\section*{Debye length and effective temperature of a bi-Maxwellian plasma}

\textbf{Student.} A hydrogen filament source has cold and hot electrons together. I want one temperature for the Debye length. Why not take the one that gives the correct mean energy?

\textbf{Lecturer.} Because shielding depends on how the electron density responds to a potential, and that is a different average. Let us derive it. Temperatures are in energy units, so $T$ stands for $k_{\mathrm B}$ times the absolute temperature, and $e>0$ is the elementary charge. The premises are these.

\begin{enumerate}
\item A plane sheet at $x=0$ carries a uniform surface charge $\sigma<0$. Electrons cross it freely. The potential $\phi(x)$ is continuous and tends to zero as $|x|\to\infty$.
\item The positive hydrogen ions are singly charged and fixed, with uniform density $n_0$. The shielding is therefore done by electrons.
\item The electrons are collisionless and in a steady state. Far away, on both sides, they have total density $n_0$ and consist of two Maxwellians at rest: a fraction $a$ at $T_c$ and a fraction $1-a$ at $T_h$, with $0<a<1$ and $T_c<T_h$.
\item The potential is weak: $e|\phi|\ll T_c$.
\item The potential is lowest at the sheet and rises steadily away from it on each side. The solution must confirm this.
\end{enumerate}

\textbf{Student.} Then you will write a Boltzmann factor for each population. But Boltzmann factors belong to thermal equilibrium, and two temperatures in one place are not equilibrium.

\textbf{Lecturer.} So we do not assume equilibrium. We follow orbits. An electron has potential energy $-e\phi\ge 0$, which is a hill with its top at the sheet. Pick an electron at some $x$ and trace it backwards in time. If it is moving towards the sheet, the backward path runs downhill to infinity. If it is moving away, the backward path climbs towards the sheet. There it either turns round or crosses, and then it runs downhill to infinity on one side or the other.

\textbf{Student.} What about an electron that has just enough energy to stop at the top?

\textbf{Lecturer.} At a given $x$ that singles out isolated values of $v_x$, which contribute nothing to an integral over velocity. Every other electron came from infinity. Its speed there, $v_\infty$, follows from energy conservation:
\begin{equation}
\tfrac12 m_e v_\infty^2=\tfrac12 m_e v^2-e\phi(x).
\label{eq:energy}
\end{equation}
Without collisions, the distribution function is constant along an orbit, by Liouville's theorem. The distribution at infinity depends on speed alone and is the same on both sides. Inserting \eqref{eq:energy} into the cold Maxwellian gives
\begin{equation}
f_c(x,\mathbf v)=a n_0\left(\frac{m_e}{2\pi T_c}\right)^{3/2}
\exp\left[-\frac{\tfrac12 m_e v^2-e\phi(x)}{T_c}\right].
\label{eq:fc}
\end{equation}
The factor $\exp(e\phi/T_c)$ does not depend on velocity, and the remaining Gaussian integrates to one. The hot population works in the same way, so
\begin{equation}
n_c=a n_0\,e^{e\phi/T_c},\qquad
n_h=(1-a)n_0\,e^{e\phi/T_h}.
\label{eq:boltz}
\end{equation}
Each population keeps its own temperature, and no exchange of energy between them was needed.

\textbf{Student.} Fine. Now Poisson's equation?

\textbf{Lecturer.} Yes. Away from the sheet the charge density is $e(n_0-n_c-n_h)$, hence
\begin{equation}
\frac{d^2\phi}{dx^2}=\frac{e}{\varepsilon_0}\left(n_c+n_h-n_0\right).
\label{eq:poisson}
\end{equation}
Expand the exponentials in \eqref{eq:boltz} to first order in $\phi$:
\begin{equation}
n_c+n_h-n_0\simeq n_0\,e\phi\left(\frac{a}{T_c}+\frac{1-a}{T_h}\right).
\label{eq:linear}
\end{equation}
The zeroth-order terms cancel because $a+(1-a)=1$. Substitution into \eqref{eq:poisson} gives
\begin{equation}
\frac{d^2\phi}{dx^2}=\frac{\phi}{\lambda_D^2},\qquad
\frac{1}{\lambda_D^2}=\frac{n_0e^2}{\varepsilon_0}
\left(\frac{a}{T_c}+\frac{1-a}{T_h}\right).
\label{eq:debye}
\end{equation}

\textbf{Student.} And the effective temperature is whatever makes this look familiar?

\textbf{Lecturer.} It has a definite meaning. Let $T_{\mathrm{eff}}$ be the temperature of a single Maxwellian with the same density $n_0$ and the same shielding length. For a single Maxwellian the bracket in \eqref{eq:debye} reduces to $1/T$. Therefore
\begin{equation}
\boxed{\;\frac{1}{T_{\mathrm{eff}}}=\frac{a}{T_c}+\frac{1-a}{T_h},\qquad
\lambda_D=\sqrt{\frac{\varepsilon_0T_{\mathrm{eff}}}{n_0e^2}}\;}
\label{eq:result}
\end{equation}
This is the harmonic mean of the two temperatures, weighted by the density fractions.

\textbf{Student.} You still owe me the shape of the potential. You assumed that it rises away from the sheet.

\textbf{Lecturer.} The general solution of \eqref{eq:debye} on each side is a sum of a growing and a decaying exponential. The condition at infinity removes the growing one, and continuity at $x=0$ makes the two amplitudes equal:
\begin{equation}
\phi(x)=\phi_0\,e^{-|x|/\lambda_D}.
\label{eq:phi}
\end{equation}
Gauss's law across the sheet requires the slope to jump by $-\sigma/\varepsilon_0$. The slope is $-\phi_0/\lambda_D$ on the right and $+\phi_0/\lambda_D$ on the left, so
\begin{equation}
-\frac{2\phi_0}{\lambda_D}=-\frac{\sigma}{\varepsilon_0}
\quad\Longrightarrow\quad
\phi_0=\frac{\sigma\lambda_D}{2\varepsilon_0}.
\label{eq:phi0}
\end{equation}
Since $\sigma<0$, the potential is negative at the sheet and rises steadily to zero on both sides, which confirms the fifth premise. The charge in the plasma also comes out right. By \eqref{eq:debye} its density is $-\varepsilon_0\phi/\lambda_D^2$, and
\begin{equation}
-\frac{\varepsilon_0\phi_0}{\lambda_D^2}\int_{-\infty}^{\infty}e^{-|x|/\lambda_D}\,dx
=-\frac{2\varepsilon_0\phi_0}{\lambda_D}=-\sigma .
\label{eq:charge}
\end{equation}
The plasma cancels the charge of the sheet completely.

\textbf{Student.} Why did you demand $e|\phi|\ll T_c$? The temperature in your result is $T_{\mathrm{eff}}$.

\textbf{Lecturer.} Let us bound what was dropped. For $u\ge0$, Taylor's theorem gives $0\le e^{-u}-1+u\le u^2/2$, because the second derivative of $e^{-u}$ lies between zero and one. Apply this with $u=e|\phi|/T$ to each population and call the dropped density $\delta n$. Then
\begin{equation}
0\le\delta n\le\frac{n_0(e\phi)^2}{2}\left(\frac{a}{T_c^2}+\frac{1-a}{T_h^2}\right)
\le\frac{n_0(e\phi)^2}{2T_cT_{\mathrm{eff}}},
\label{eq:remainder}
\end{equation}
where the last step replaces one factor $1/T_h$ by the larger $1/T_c$. The linear term has magnitude $n_0e|\phi|/T_{\mathrm{eff}}$. Dividing by it,
\begin{equation}
\frac{\delta n}{n_0e|\phi|/T_{\mathrm{eff}}}\le\frac{e|\phi|}{2T_c}.
\label{eq:bound}
\end{equation}
The cold temperature sets a sufficient condition for linear shielding.

\textbf{Student.} Here is my real objection. Electrons are held in place by a balance between pressure and the electric force. Pressure is density times the mean-energy temperature. So why does that temperature not appear?

\textbf{Lecturer.} Your force balance is right, so let us use it. Each population has mean kinetic energy $\tfrac32T$ per electron. The mean-energy temperature far from the sheet is therefore
\begin{equation}
T_m=aT_c+(1-a)T_h,
\label{eq:tm}
\end{equation}
and the pressure there is $n_0T_m$. At any $x$ the pressure is $p=n_cT_c+n_hT_h$. Differentiate it with \eqref{eq:boltz}:
\begin{equation}
\frac{dp}{d\phi}=e(n_c+n_h)=e\,n_e ,
\label{eq:force}
\end{equation}
where $n_e=n_c+n_h$. Multiplied by $d\phi/dx$, this is exactly your force balance. Now ask how the pressure changes with density. From \eqref{eq:linear}, $dn_e/d\phi=en_0/T_{\mathrm{eff}}$ at $\phi=0$, so
\begin{equation}
\left.\frac{dp}{dn_e}\right|_{\phi=0}=T_{\mathrm{eff}},\qquad
\left.\frac{p}{n_e}\right|_{\phi=0}=T_m .
\label{eq:slope}
\end{equation}
Shielding needs the slope of pressure against density, and you used the ratio.

\textbf{Student.} For one Maxwellian they agree. What separates them here?

\textbf{Lecturer.} The composition changes with position. The local mean-energy temperature is $p/n_e$, and its derivative at $\phi=0$ is
\begin{equation}
\left.\frac{d}{dn_e}\left(\frac{p}{n_e}\right)\right|_{\phi=0}
=\frac{T_{\mathrm{eff}}-T_m}{n_0}.
\label{eq:drift}
\end{equation}
To find its sign, multiply \eqref{eq:tm} by the first relation in \eqref{eq:result}:
\begin{equation}
\frac{T_m}{T_{\mathrm{eff}}}
=a^2+(1-a)^2+a(1-a)\left(\frac{T_c}{T_h}+\frac{T_h}{T_c}\right)
=1+\frac{a(1-a)(T_h-T_c)^2}{T_cT_h}.
\label{eq:ratio}
\end{equation}
The second form uses $a^2+(1-a)^2=1-2a(1-a)$. The ratio exceeds one, so the derivative in \eqref{eq:drift} is negative. As the density falls towards the sheet, the cold electrons are thinned out more strongly and the mean energy of those that remain goes up. Holding $T_m$ constant misses this.

\textbf{Student.} And if I heat the hot electrons without limit?

\textbf{Lecturer.} At fixed $a$, \eqref{eq:result} gives $T_{\mathrm{eff}}\to T_c/a$, while $T_m$ grows without bound. The hot electrons then no longer respond to the potential, and the cold density $an_0$ does the shielding alone.

\textbf{Student.} Put in numbers for the filament source.

\textbf{Lecturer.} Take $a=0.9$ with $T_c=1$ eV and $T_h=10$ eV. For the density, take an assumed value of 10¹⁷ m$^{-3}$. The two averages are
\begin{align}
T_{\mathrm{eff}}&=\left(\frac{a}{T_c}+\frac{1-a}{T_h}\right)^{-1}=1.10\ \mathrm{eV},\\
T_m&=aT_c+(1-a)T_h=1.90\ \mathrm{eV}.
\end{align}
The Debye length from \eqref{eq:result} is
\begin{equation}
\lambda_D=24.6\ \mu\mathrm{m}.
\end{equation}
With $T_m$ in place of $T_{\mathrm{eff}}$ you would get 32.4 $\mu$m, too long by a factor of 1.31. This factor is $\sqrt{T_m/T_{\mathrm{eff}}}$ and does not depend on the assumed density.

How do the two averages depend on the fraction of cold electrons? The plot shows $T_{\mathrm{eff}}$ and $T_m$ against $a$, with $T_c=1$ eV and $T_h=10$ eV held fixed. They agree only at the ends, where there is a single Maxwellian; in between, $T_m$ falls along a straight line, while $T_{\mathrm{eff}}$ drops steeply as soon as a few cold electrons are present.

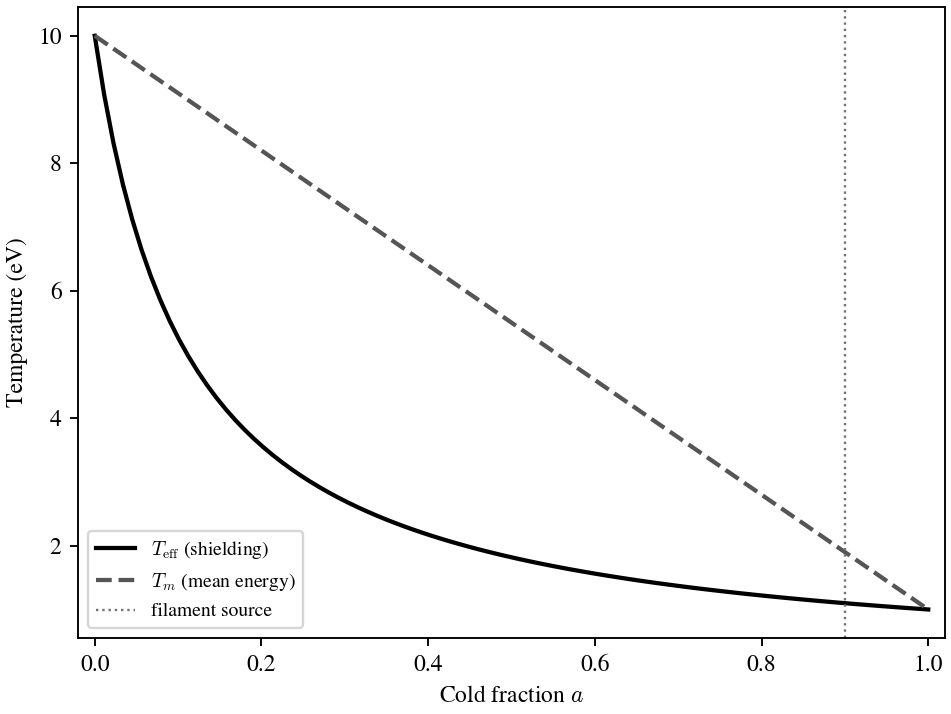

\textbf{Student.} So the hot electrons matter for the energy but hardly for the shielding?

\textbf{Lecturer.} The shares say so. The hot electrons carry a fraction $(1-a)T_h/T_m=0.526$ of the kinetic energy, which is more than half. Their share of the linear density response is $(1-a)T_{\mathrm{eff}}/T_h=0.0110$.

\textbf{Student.} And is the linear formula allowed here?

\textbf{Lecturer.} Choose an assumed sheet potential of $-0.05$ V. The bound \eqref{eq:bound} limits the dropped part of the density response to 2.50 percent of the linear part at the sheet. Since $|\phi|$ decreases outwards, the bound is smaller everywhere else. For this model source, the temperature to use in the electron Debye length is 1.10 eV.